## Magnetochiral dichroism: the intrinsic term and the cascade

Consider a crystal with one enantiomer of $[\mathrm{Ni(en)_3}]^{2+}$, en being 1,2-diaminoethane. It is treated as a model, with an assumed threefold optic axis $z$. Light travels along $z$, and $s=\hat{\mathbf k}\cdot\hat{\mathbf B}=\pm1$. Fields vary as $e^{-i\omega t}$, and $\sigma=+1$ denotes positive helicity (left circular). The Napierian absorption coefficient is $\alpha_\sigma(s)$, its mean over $\sigma$ is $\bar\alpha(s)$, and its mean over $\sigma$ and $s$ is $\alpha_0$. With $\Delta\alpha=\alpha_+-\alpha_-$, define

$$g_N=\frac{\Delta\alpha(B=0)}{\alpha_0},\quad g_M=\frac{\Delta\alpha(+1)-\Delta\alpha(-1)}{2\alpha_0},\quad g_{MCh}=\frac{\bar\alpha(+1)-\bar\alpha(-1)}{\alpha_0}.\tag{1}$$

These are the dissymmetry factors of natural circular dichroism (NCD), magnetic circular dichroism (MCD) and magnetochiral dichroism (MChD). All effects are taken to first order in $B$, and reflection is left out.

### A wrong attempt

**This derivation is wrong.** Keep NCD and MCD alone:

$$\alpha_\sigma(s)=\alpha_0\left[1+\tfrac{\sigma}{2}(g_N+s\,g_M)\right].\tag{2}$$

Unpolarised light crosses a thickness $L$. NCD makes it partly circular, and MCD then absorbs it differently for the two field directions. With $\tau=\alpha_0L$, the absorbance is

$$A(s)=-\ln\tfrac12\sum_\sigma e^{-\alpha_\sigma L}=\tau-\ln\cosh\left[\tfrac{\tau}{2}(g_N+s\,g_M)\right].$$

To second order in the dissymmetry factors, $\ln\cosh u= u^2/2$, so

$$A(+1)-A(-1)=-\tfrac12\tau^2g_Ng_M.\tag{3}$$

Division by $\tau$ gives the wrong answer

$$g_{MCh}=-\tfrac12\,\tau\,g_Ng_M.\tag{4}$$

### The symptom

Definition (1) is a ratio of absorption coefficients and contains no thickness. Result (4) is proportional to $L$: cutting the crystal in half would halve a property of the medium.

### The faulty line

The faulty line is (4). Equation (3) follows from (2), but it describes a cascade through a finite slab, quadratic in path length. Under (2), $\bar\alpha(+1)=\bar\alpha(-1)$, so definition (1) gives $g_{MCh}=0$. The intrinsic effect needs a term that (2) omits.

### The mended derivation

**Symmetry.** The threefold axis restricts the transverse permittivity to a part proportional to $\delta_{ij}$ and an antisymmetric part. Onsager reciprocity for linear response about equilibrium requires $\varepsilon_{ij}(\mathbf k,\mathbf B)=\varepsilon_{ji}(-\mathbf k,-\mathbf B)$. To first order in $\mathbf k$ and in $\mathbf B$ this leaves

$$\varepsilon_{ij}=(\varepsilon_0+\gamma\,\hat{\mathbf k}\cdot\mathbf B)\,\delta_{ij}-i\epsilon_{ijl}(\eta\hat k_l+\beta B_l),$$

where $\varepsilon_0$ is the part independent of $\mathbf k$ and $\mathbf B$. The circular waves are eigenvectors, with

$$\varepsilon_\sigma=\varepsilon_0+\sigma(\eta+\beta Bs)+\gamma Bs .$$

Inversion turns the crystal into its enantiomorph, reverses $\mathbf k$, and preserves $\mathbf B$ and $\varepsilon_{ij}$. Hence $\eta$ and $\gamma$ change sign with handedness, while $\beta$ does not. The $\gamma$ term is independent of polarisation. The absorption coefficient therefore has the form

$$\alpha_\sigma(s)=\alpha_0\left[1+\tfrac{\sigma}{2}g_N+\tfrac{\sigma s}{2}g_M+\tfrac{s}{2}g_{MCh}\right].\tag{5}$$

**Microscopic origin.** Let $\boldsymbol\mu$, $\mathbf m$ and $Q_{ij}$ (from $\sum q\,r_ir_j$) be the transition moments, and set the refractive index to 1. For polarisation $\mathbf e$ the amplitude is

$$\mathbf e\cdot\boldsymbol\mu+\frac{(\hat{\mathbf k}\times\mathbf e)\cdot\mathbf m}{c}+\frac{i\omega}{2c}\,\hat{\mathbf k}\cdot Q\,\mathbf e .$$

Squaring it and averaging over $\sigma$ adds to the electric-dipole strength $\tfrac12|\boldsymbol\mu_\perp|^2$ the interference term

$$S=\frac1c\,\mathrm{Re}\,\hat{\mathbf k}\cdot(\boldsymbol\mu^*\times\mathbf m)-\frac{\omega}{2c}\,\mathrm{Im}\,\boldsymbol\mu_\perp^*\cdot Q\hat{\mathbf k}.$$

A transition $j$ with initial population $p_j$ and line shape $f(\omega-\omega_j)$ contributes $p_jS_jf$. With primes on $p_j$, $S_j$ and $\omega_j$ for $d/dB$ at $B=0$, and $f'$ for the derivative of $f$ with respect to its argument,

$$\frac{d(p_jS_jf)}{dB}=-p_jS_j\omega_j'f'+p_jS_j'f+p_j'S_jf .$$

These are the A (line shift), B (state mixing) and C (population) parts. For an assumed degenerate ground triplet with moments $M_a=(M,0,-M)$, $p_a'=M_a/(3k_BT)$, so the C part varies as $1/T$.

**Product estimate.** Suppose that the natural and magnetic dissymmetries factorise:

$$\alpha_\sigma(s)=\alpha_0\left(1+\tfrac{\sigma}{2}g_N\right)\left(1+\tfrac{\sigma s}{2}g_M\right).$$

Since $\sigma^2=1$, the mean over $\sigma$ is $\bar\alpha(s)=\alpha_0(1+s\,g_Ng_M/4)$, and

$$\boxed{g_{MCh}=\tfrac12\,g_Ng_M}\tag{6}$$

The slab adds its cascade to this. To second order in the dissymmetry factors,

$$\frac{A(+1)-A(-1)}{\tau}=\tfrac12\,g_Ng_M\,(1-\tau).\tag{7}$$

The intrinsic value is the limit $L\to0$. At $\tau=1$ the two contributions cancel.

### The size of the error

Take 4 K and 1 T. With an assumed $M/\mu_B=$ 2, the population difference between the outer triplet levels is 0.220, against 0.224 to first order in $B$. For these conditions assume $g_N=$ 0.1, $g_M=$ 0.04, $\alpha_0=$ 15 cm⁻¹ and $L=$ 1 mm, so that $\tau=$ 1.50.

| Quantity | Value |
|---|---|
| Intrinsic $g_{MCh}$, equation (6) | 0.00200 |
| Wrong $g_{MCh}$, equation (4) | −0.00300 |
| Error, wrong minus intrinsic | −0.00500 |
| Slab reading, equation (7) | −0.00100 |

The slip reverses the sign and multiplies the magnitude by $\tau$. The error is $-(1+\tau)$ times the intrinsic value, here −2.50 times. In this model slab the cascade outweighs the intrinsic effect, so the reading itself has the wrong sign for $g_{MCh}$ until the cascade is removed.

The plot below shows the intrinsic value, the slab reading and the wrong result against $\tau$, with $g_N=$ 0.1 and $g_M=$ 0.04 held fixed. The intrinsic value is the same at every thickness, whereas the slab reading starts from it at $\tau=0$, falls linearly and changes sign at $\tau=1$, before the model slab's $\tau=$ 1.50 is reached. The wrong result starts from zero and stays below the slab reading by the intrinsic value.

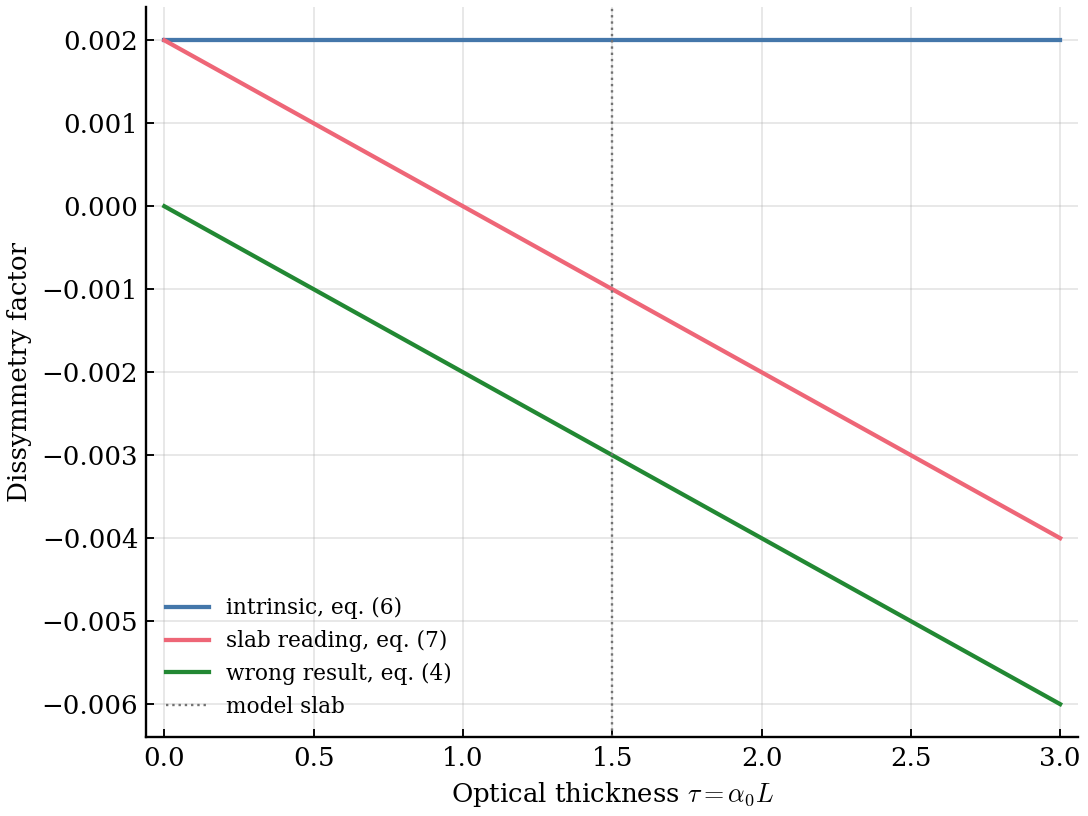

